Dear colleague,

In time-dependent Hartree–Fock (TDHF) and adiabatic Kohn–Sham theory, the first hyperpolarizability can be assembled from first-order solutions at the three frequencies of your measurement. I derive this twice, from the equation of motion and from a variational principle.

## Conventions and the result

I use atomic units, fixed nuclei and a finite, field-independent, orthonormal basis of spin orbitals. The state is one determinant, with density matrix $P=P^2$ and energy $E[P]$. The Fock matrix is defined by $\delta E=\mathrm{Tr}\,F\,\delta P$. The ground-state matrices $P_0$ and $F_0$ commute, and the orbital energies are $\varepsilon_i,\varepsilon_j$ (occupied) and $\varepsilon_a,\varepsilon_b$ (virtual). Expand

$$F[P_0+Y]=F_0+K[Y]+\tfrac12L[Y,Y]+\dots$$

Being derivatives of $E$, the forms $\mathrm{Tr}\,YK[Z]$ and $\mathrm{Tr}\,YL[Z,Z']$ are symmetric in their arguments.

The field adds $V(t)=\sum_X\lambda_Xv^Xe^{-i\omega_Xt}$, where $v^X$ is the electron coordinate along direction $X$, so the dipole operator is $-v^X$. The sum includes the conjugate terms, whose amplitudes count as independent variables. Three labels carry the frequencies

$$\omega_A=-\omega_s,\qquad\omega_B=\omega_1,\qquad\omega_C=\omega_2,\qquad\omega_s=\omega_1+\omega_2 .$$

Let $P^X$ and $P^{BC}$ be the coefficients of $\lambda_Xe^{-i\omega_Xt}$ and $\lambda_B\lambda_Ce^{-i\omega_st}$ in $P(t)$. I define

$$\beta_{ABC}(-\omega_s;\omega_1,\omega_2)=-\mathrm{Tr}\,v^AP^{BC},\tag{1}$$

which in a static field $\mathcal E$ corresponds to $\mu=\mu_0+\alpha\mathcal E+\tfrac12\beta\mathcal E^2+\dots$

Call the occupied–occupied and virtual–virtual blocks of a matrix its even part, and the other two blocks its odd part. The matrix $S=1-2P_0$ commutes with even matrices and anticommutes with odd ones, and $[Y,P_0]=SY_{\rm odd}$ for any $Y$. Idempotency at first order, $P^X=P_0P^X+P^XP_0$, makes $P^X$ odd. I write its elements as $U^X_{ai}=P^X_{ai}$ and $U^X_{ia}=P^X_{ia}$.

With the full first-order Fock matrix $G^X=v^X+K[P^X]$, both routes will give the first-order equations

$$(\varepsilon_a-\varepsilon_i-\omega_X)U^X_{ai}=-G^X_{ai},\qquad(\varepsilon_a-\varepsilon_i+\omega_X)U^X_{ia}=-G^X_{ia},\tag{2}$$

and the result

$$\boxed{\beta_{ABC}=-\sum_{\rm perm}\Big[\sum_{iab}U^A_{ia}G^B_{ab}U^C_{bi}-\sum_{ija}U^A_{ia}U^C_{aj}G^B_{ji}\Big]-\Lambda}\tag{3}$$

The outer sum runs over the six permutations of the (operator, frequency) pairs, and $\Lambda=\mathrm{Tr}\,P^AL[P^B,P^C]$. The Hartree–Fock energy is quadratic in $P$, so $\Lambda=0$ in TDHF. For a local functional $\int e_{xc}(\rho)\,d^3r$ of the total density,

$$\Lambda=\int g_{xc}\,\rho^A\rho^B\rho^C\,d^3r ,$$

where $g_{xc}=e_{xc}'''(\rho_0)$ and $\rho^X$ is the density belonging to $P^X$.

## First route: the equation of motion

Start from

$$i\dot P=[F[P]+V,P].\tag{4}$$

At first order this reads $\omega_XP^X=[F_0,P^X]+SG^X_{\rm odd}$, whose two odd blocks are (2). At second order,

$$\omega_sP^{BC}=[F_0,P^{BC}]+\big[K[P^{BC}]+L[P^B,P^C],P_0\big]+R,\tag{5}$$

with $R=[G^B,P^C]+[G^C,P^B]$.

The even part of $P^{BC}$ is fixed by idempotency. With braces for the anticommutator, $P^{BC}=P_0P^{BC}+P^{BC}P_0+\{P^B,P^C\}$, and taking its even blocks gives

$$P^{BC}_{\rm even}=S\{P^B,P^C\}.\tag{6}$$

To eliminate the odd part, multiply (5) by $W=SP^A$ and take the trace. Two identities are needed. First, for any $Y$,

$$\mathrm{Tr}\,W[Y,P_0]=\mathrm{Tr}\,SP^ASY_{\rm odd}=-\mathrm{Tr}\,P^AY .$$

Second, the first-order equation at $\omega_A=-\omega_s$ gives $[W,F_0]=\omega_sW+G^A_{\rm odd}$, so that

$$\mathrm{Tr}\,W[F_0,P^{BC}]=\omega_s\mathrm{Tr}\,WP^{BC}+\mathrm{Tr}\,G^A_{\rm odd}P^{BC}.$$

The terms in $\omega_s$ cancel between the two sides of (5), leaving

$$0=\mathrm{Tr}\,G^A_{\rm odd}P^{BC}-\mathrm{Tr}\,P^AK[P^{BC}]-\Lambda+\mathrm{Tr}\,WR .$$

The first trace equals $\mathrm{Tr}\,G^AP^{BC}-\mathrm{Tr}\,G^AP^{BC}_{\rm even}$. By the symmetry of $K$, the second equals $\mathrm{Tr}\,K[P^A]P^{BC}$. Since $G^A-K[P^A]=v^A$, the unknown $P^{BC}$ now appears in the very combination that (1) asks for:

$$\mathrm{Tr}\,v^AP^{BC}=\mathrm{Tr}\,G^AS\{P^B,P^C\}-\mathrm{Tr}\,WR+\Lambda ,$$

where I have used (6). Because $S$ anticommutes with $P^C$, cycling the trace gives $-\mathrm{Tr}\,SP^A[G^B,P^C]=\mathrm{Tr}\,G^BS\{P^A,P^C\}$, and likewise with $B$ and $C$ exchanged. The three anticommutators supply six terms:

$$-\beta_{ABC}=\sum_{\rm perm}\mathrm{Tr}\,G^BSP^CP^A+\Lambda .\tag{7}$$

On the virtual block $S=+1$, and the trace contributes $\sum G^B_{ab}U^C_{bi}U^A_{ia}$. On the occupied block $S=-1$, and it contributes $-\sum G^B_{ji}U^C_{ia}U^A_{aj}$. Exchanging $A$ and $C$ in the latter, as the permutation sum allows, yields (3).

## Second route: the stationary quasienergy

Write $P=TP_0T^\dagger$ with $T=e^\kappa$, where $\kappa(t)$ is odd and anti-Hermitian. With angle brackets for the long-time average, require stationarity of the quasienergy

$$Q=\big\langle E[P]+\mathrm{Tr}\,VP-i\,\mathrm{Tr}\,P_0T^\dagger\dot T\big\rangle .$$

A variation $\delta T=\eta T$, with $\eta$ anti-Hermitian, gives $\delta Q=\langle\mathrm{Tr}\,\eta\,(i\dot P-[F+V,P])\rangle$ after an integration by parts. Solutions of (4) therefore make $Q$ stationary, and the two routes describe the same dynamics.

At a stationary point the implicit dependence of $\kappa$ on the amplitudes drops out of the first derivative:

$$\frac{\partial Q}{\partial\lambda_A}=\big\langle e^{-i\omega_At}\,\mathrm{Tr}\,v^AP(t)\big\rangle .$$

Since $\omega_A+\omega_B+\omega_C=0$, the coefficient of $\lambda_A\lambda_B\lambda_C$ in $Q$ is $\mathrm{Tr}\,v^AP^{BC}=-\beta_{ABC}$.

To find that coefficient, expand $P=P_0+P_1+P_2+P_3+\dots$ in powers of $\kappa$:

$$P_1=[\kappa,P_0]=S\kappa,\qquad P_2=\tfrac12[\kappa,P_1]=SP_1^2,\qquad P_3=\tfrac13[\kappa,P_2].$$

Similarly,

$$T^\dagger\dot T=\dot\kappa-\tfrac12[\kappa,\dot\kappa]+\tfrac16[\kappa,[\kappa,\dot\kappa]]-\dots$$

Terms with one or three factors of $\kappa$ are odd, so their traces with $F_0$ or $P_0$ vanish. Counting $V$ and $\kappa$ as first order, we have $Q=E[P_0]+\langle\mathrm{Tr}\,VP_0\rangle+Q_2+Q_3+\dots$, where, with $u_{ai}=\kappa_{ai}$,

$$Q_2=\Big\langle\sum_{ai}u_{ai}^*(\varepsilon_a-\varepsilon_i-i\partial_t)u_{ai}+\tfrac12\mathrm{Tr}\,P_1K[P_1]+\mathrm{Tr}\,VP_1\Big\rangle ,$$

$$Q_3=\Big\langle\mathrm{Tr}\,(V+K[P_1])\,SP_1^2+\tfrac16\mathrm{Tr}\,P_1L[P_1,P_1]\Big\rangle .\tag{8}$$

Varying $u_{ai}^*$ in $Q_2$ gives $(\varepsilon_a-\varepsilon_i-i\partial_t)u_{ai}=-(V+K[P_1])_{ai}$. The Fourier components of this equation and of its conjugate are (2).

Now order the solution by powers of the field, $\kappa=\kappa^{(1)}+\kappa^{(2)}+\dots$ The third-order part of $Q$ consists of $Q_3$ evaluated at $\kappa^{(1)}$, plus the change of $Q_2$ linear in $\kappa^{(2)}$. That change vanishes, because $\kappa^{(1)}$ makes $Q_2$ stationary. We may therefore insert into (8)

$$P_1=\sum_X\lambda_XP^Xe^{-i\omega_Xt},\qquad V+K[P_1]=\sum_X\lambda_XG^Xe^{-i\omega_Xt}.$$

The product $\lambda_A\lambda_B\lambda_C$ arises from the six ways of assigning three labels to three factors, and its time factor averages to one. The first term of (8) gives the permutation sum in (7). The second gives six equal contributions, which cancel the $\tfrac16$ and leave $\Lambda$. This is (7), and hence (3).

## What each route assumes

**Both routes** assume one determinant, a fixed basis, no damping, and a Fock matrix that depends on the instantaneous $P$ and can be expanded to second order. They take the response to be a power series in the field, oscillating at combinations of the driving frequencies. They also require (2) to have a unique solution at $\omega_s$, $\omega_1$ and $\omega_2$, which excludes its poles. The odd part of (5) contains the same linear operator as (2) at $\omega_s$, so this condition ensures that $P^{BC}$ exists, although we never compute it.

**The first route** uses the equation of motion, idempotency and the symmetry of $K$. It needs neither a time average nor the full symmetry of $L$. Its steps are algebraic, so they hold for complex frequencies too, provided $\omega_A=-\omega_B-\omega_C$.

**The second route** uses a stationary functional, which makes both $K$ and $L$ symmetric, and a state close enough to $P_0$ to be written with $e^\kappa$. It needs real frequencies, so that the averages exist and total time derivatives average to zero. It makes no use of the second-order equation (5). Because $\beta$ is a mixed derivative of one scalar, its permutation symmetry is known before any expansion.

For your measurements at real, nonresonant frequencies, that symmetry equates the electro-optic and rectification coefficients: $\beta_{ABC}(-\omega;\omega,0)=\beta_{CBA}(0;\omega,-\omega)$. Conjugating (2) also shows that $P^X(-\omega)=P^X(\omega)^\dagger$, so second-harmonic generation requires solutions at just $\omega$ and $2\omega$.

## A two-orbital example

As a model of a polar etch-gas molecule of the hydrogen-halide type, put two spin-paired electrons in two orthonormal site orbitals. The coordinate $z$ is diagonal, with values $-d/2$ and $+d/2$. The site energies are $-\Delta$ and $+\Delta$, the hopping element is $-\tau$, and the occupations are $n_{1,2}=1\pm m$.

The interaction energy is $w(n_1)+w(n_2)$, with $w=Jn^2/4$ for Hartree–Fock and $w=Jn^2/2-cn^{4/3}$ for Kohn–Sham. The integral in $\Lambda$ becomes a sum over sites with $g_{1,2}=w'''(n_{1,2})$. I assume $d$ = 1.3 Å, $\Delta$ = 3 eV, $\tau$ = 3 eV, $J$ = 8 eV and $c$ = 2 eV, so the numbers below belong to the model.

With $s=\sqrt{1-m^2}$, the ground state minimizes

$$E(m)=-2\Delta m-2\tau s+w(1+m)+w(1-m),$$

and its orbital gap is $\Omega=2\tau/s$. The site matrix $\sigma=\mathrm{diag}(1,-1)$ has orbital elements $\sigma_{ii}=m$, $\sigma_{aa}=-m$ and, by choice of phase, $\sigma_{ia}=-s$. Apart from a multiple of the unit matrix, which cancels in (3), $G^X=\gamma_X\sigma$. Here $\gamma_X=-d/2+km^X$, with $k=\tfrac12[w''(n_1)+w''(n_2)]$ and $m^X$ the first-order change of $m$. Equations (2) give $U^X_{ai}=s\gamma_X/(\Omega-\omega_X)$, $U^X_{ia}=s\gamma_X/(\Omega+\omega_X)$ and

$$m^X=-\chi_X\gamma_X,\qquad\chi_X=\frac{2\Omega s^2}{\Omega^2-\omega_X^2},\qquad\gamma_X=-\frac{d}{2(1+k\chi_X)} .$$

The response has its pole at $\omega_0=\sqrt{\Omega^2+2k\Omega s^2}$. Summed over both spins, (3) becomes

$$\beta_{zzz}=\gamma_A\gamma_B\gamma_C\Big[\sum_{\rm perm}\frac{4ms^2}{(\Omega+\omega_A)(\Omega-\omega_C)}+(g_1-g_2)\chi_A\chi_B\chi_C\Big].\tag{9}$$

In a static field the electronic dipole is $\mu=md$, and $m$ solves $E'(m)=\mathcal Ed$. Differentiating twice gives $\beta_{zzz}=-d^3E'''/(E'')^3$, which equals (9) at zero frequencies. The table also lists the central second difference of $\mu$ at a field step of 0.001 a.u., and the second-harmonic value at a photon energy of 1.2 eV, for which $2\omega<\omega_0$.

| Quantity | Hartree–Fock | Kohn–Sham |
|---|---|---|
| $m$ | 0.411 | 0.293 |
| $\omega_0$ (eV) | 9.33 | 11.0 |
| Static $\beta_{zzz}$ from (9) (a.u.) | −32.0 | −7.04 |
| Contribution $-\Lambda$ to it (a.u.) | 0 | 0.795 |
| Static $\beta_{zzz}$ by finite field (a.u.) | −32.0 | −7.04 |
| $\beta_{zzz}(-2\omega;\omega,\omega)$ from (9) (a.u.) | −34.3 | −7.26 |

The first-order vectors reproduce the finite-field result in both theories. In the Kohn–Sham model the agreement requires the $g_{xc}$ term: dropping $\Lambda$ would overstate the magnitude of the static $\beta_{zzz}$ by 11 percent.

Compared with the Kohn–Sham second-harmonic response, the Hartree–Fock one is larger in magnitude and rises faster with photon energy, as the plot of $-\beta_{zzz}(-2\omega;\omega,\omega)$ from (9) shows for the same $d$, $\Delta$, $\tau$, $J$ and $c$. Both curves start at their finite-field values and climb toward the pole at $2\omega=\omega_0$, which lies beyond the plotted range, at a photon energy of 4.67 eV for Hartree–Fock and 5.49 eV for Kohn–Sham. The Kohn–Sham curve without $\Lambda$ lies too high throughout, and its relative error grows with frequency.

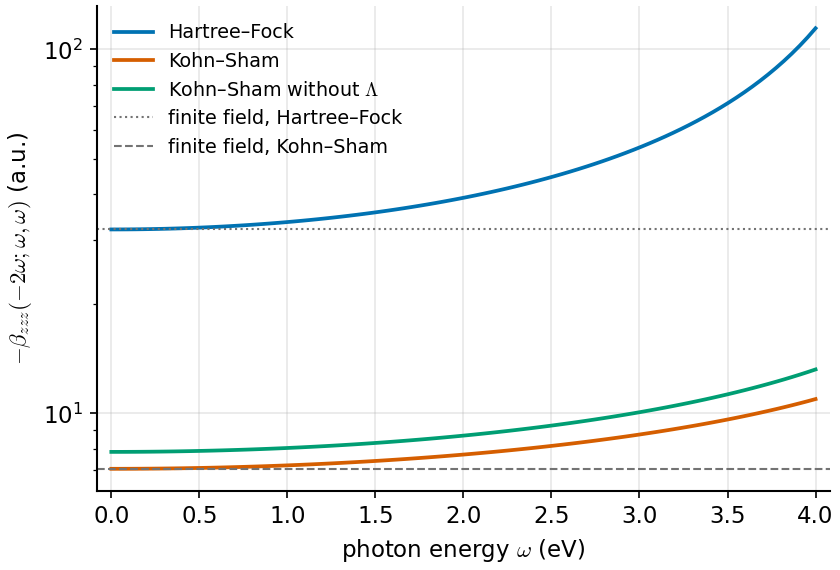

